## Question: which slope belongs in the cathodic symmetry factor?

I describe ferrocene tethered to gold through an alkanethiol layer by two crossing free-energy curves, one for the oxidised and one for the reduced state. The reorganisation energy is 0.85 eV per molecule and the temperature is 298 K. At the crossing the slopes have magnitudes $s_O$ and $s_R$.

I took $s_R/(s_O+s_R)$ as the cathodic symmetry factor. At 0.40 V below the formal potential this gives me a negative activation free energy for reduction. Which line is wrong, and how far off are my rate constants?

## Answer

The cathodic factor is $\beta=s_O/(s_O+s_R)$. Your ratio is the anodic factor.

### Conventions and premises

The reaction is $\mathrm{O}+e^-\to\mathrm{R}$, with O the ferrocenium and R the ferrocene state. Free energies are molar, so $\lambda$ is 82.0 kJ/mol. Write $\eta=E-E^{0\prime}$, which is negative on the cathodic side.

The coordinate $x$ is 0 at the minimum of the O curve and 1 at the minimum of the R curve. The model rests on these premises:

- The electron comes from the Fermi level of the gold, and a change $dE$ shifts the curve of $\mathrm{O}+e^-$ by $-F\,dE$ relative to the R curve, without changing either shape.
- The crossing is the transition state and lies between the two minima, or at one of them in the limiting cases.
- The rate constants are $k=A\exp(-\Delta G^\ddagger/R_gT)$, with $R_g$ the gas constant and $A$ independent of $E$.

The cathodic factor is defined by

$$\beta=\frac1F\frac{d\Delta G_c^\ddagger}{dE}=-\frac{R_gT}{F}\frac{d\ln k_c}{dE}.$$

### The attempt (wrong: do not use its result)

Hold the R curve fixed and raise $E$ by $dE$. The O curve drops by $F\,dE$, and the crossing moves by $dx$. Its change in height, read on each curve, is

$$dG^\ddagger=s_O\,dx-F\,dE=-s_R\,dx.$$

Hence

$$dx=\frac{F\,dE}{s_O+s_R},\qquad dG^\ddagger=-\frac{s_R}{s_O+s_R}F\,dE.$$

The crossing moves by the fraction $s_R/(s_O+s_R)$ of the shift, "so this fraction is the cathodic factor":

$$\beta_w=\frac{s_R}{s_O+s_R}\qquad\textbf{(wrong)}$$

For equal parabolas take

$$G_O=\lambda x^2-F\eta,\qquad G_R=\lambda(1-x)^2.$$

They cross at $x^\ddagger=\frac12+F\eta/(2\lambda)$, where $s_O=2\lambda x^\ddagger$ and $s_R=2\lambda(1-x^\ddagger)$. The attempt therefore gives

$$\beta_w=\frac12-\frac{F\eta}{2\lambda}\qquad\textbf{(wrong)}.$$

Integrating $F\beta_w$ from $E^{0\prime}$, where the barrier is $\lambda/4$, gives

$$\Delta G_{c,w}^\ddagger=\frac{\lambda}{4}+\frac{F\eta}{2}-\frac{(F\eta)^2}{4\lambda}\qquad\textbf{(wrong)}.$$

### The symptom

At $\eta$ = −0.40 V the last formula gives −3.33 kJ/mol. The crossing lies on the O parabola, at a height $\lambda(x^\ddagger)^2$ above that parabola's minimum. This height cannot be negative.

The wrong barrier reaches zero at $F\eta=(1-\sqrt2)\lambda$, which is $\eta$ = −0.352 V here. At that potential the crossing is still between the minima, so the true barrier is positive.

Two other checks miss the slip. At $\eta=0$ the slopes are equal, and both ratios are $\frac12$. The cathodic and anodic factors also still add up to 1 after being swapped, so the difference between the two barriers remains $F\eta$, as thermodynamics requires.

### The faulty line

The faulty line is the first one marked wrong, $\beta_w=s_R/(s_O+s_R)$. The expression for $dG^\ddagger$ before it is correct, but it gives the height of the crossing relative to the fixed R curve. It is therefore the change in the **anodic** barrier:

$$d\Delta G_a^\ddagger=-\frac{s_R}{s_O+s_R}F\,dE=-(1-\beta)F\,dE.$$

The cathodic barrier starts from the O minimum, which has itself dropped by $F\,dE$.

### The mended derivation

Subtract the movement of the O minimum from that of the crossing:

$$d\Delta G_c^\ddagger=-\frac{s_R}{s_O+s_R}F\,dE+F\,dE=\frac{s_O}{s_O+s_R}F\,dE.$$

Therefore

$$\boxed{\beta=\frac{s_O}{s_O+s_R}}$$

With the parabolic slopes this becomes

$$\boxed{\beta=x^\ddagger=\frac12+\frac{F(E-E^{0\prime})}{2\lambda}}$$

Integration from $E^{0\prime}$ now gives

$$\Delta G_c^\ddagger=\frac{\lambda}{4}+\frac{F\eta}{2}+\frac{(F\eta)^2}{4\lambda}=\frac{(\lambda+F\eta)^2}{4\lambda}=\lambda(x^\ddagger)^2,$$

which is the height read directly from the O parabola.

The Tafel plot is curved, because

$$\frac{d^2\ln k_c}{d\eta^2}=-\frac{F^2}{2\lambda R_gT}.$$

The attempt gives this curvature the opposite sign. The two ends of the range are:

- **Barrierless, $\beta=1$:** at $F\eta=+\lambda$ the crossing sits at the R minimum. The cathodic barrier equals the reaction free energy $\lambda$, and the reverse step has no barrier.
- **Activationless, $\beta=0$:** at $F\eta=-\lambda$ the crossing sits at the O minimum, and the cathodic barrier is zero.

For your $\lambda$ these limits lie 0.850 V above and below $E^{0\prime}$. The attempt interchanges their $\beta$ values.

### The size of the error

Both versions have the same barrier at $E^{0\prime}$. Elsewhere the wrong barrier is too low by $(F\eta)^2/(2\lambda)$, so

$$\frac{k_{c,w}}{k_c}=\exp\!\left[\frac{(F\eta)^2}{2\lambda R_gT}\right].$$

For your system in this model, the local Tafel slope being $R_gT\ln10/(F\beta)$:

| Quantity | $\eta$ = −0.20 V | $\eta$ = −0.40 V |
|---|---:|---:|
| $\beta$, correct | 0.382 | 0.265 |
| $\beta_w$, wrong | 0.618 | 0.735 |
| Cathodic barrier, correct (kJ/mol) | 12.0 | 5.75 |
| Cathodic barrier, wrong (kJ/mol) | 9.72 | −3.33 |
| Tafel slope, correct (mV per decade) | 155 | 223 |
| Tafel slope, wrong (mV per decade) | 95.7 | 80.4 |
| $k_{c,w}/k_c$ | 2.50 | 39.1 |

Your cathodic rate constant is thus too large by a factor of 2.50 at the smaller overpotential and 39.1 at the larger one. The anodic constant at each potential is too large by the same factor, because the slip leaves the difference between the barriers unchanged.

The plot below shows the correct and the wrong cathodic barrier against $-\eta$, with $\lambda$ held at 0.85 eV per molecule. The curves start together at $E^{0\prime}$ and separate increasingly as the potential is lowered. The wrong barrier turns negative beyond $-\eta$ = 0.352 V, while the correct one flattens and stays positive over the plotted range.

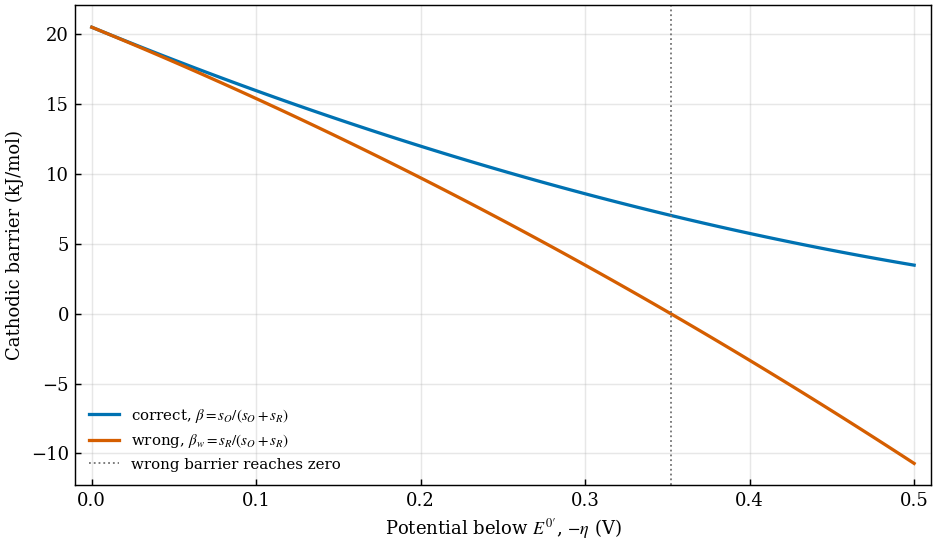

The slip also spoils a fit. If a local slope at $\eta\ne0$ supplies the correct $\beta$, solving the wrong formula for the reorganisation energy gives $F\eta/(1-2\beta)=-\lambda$: the right magnitude with an impossible sign.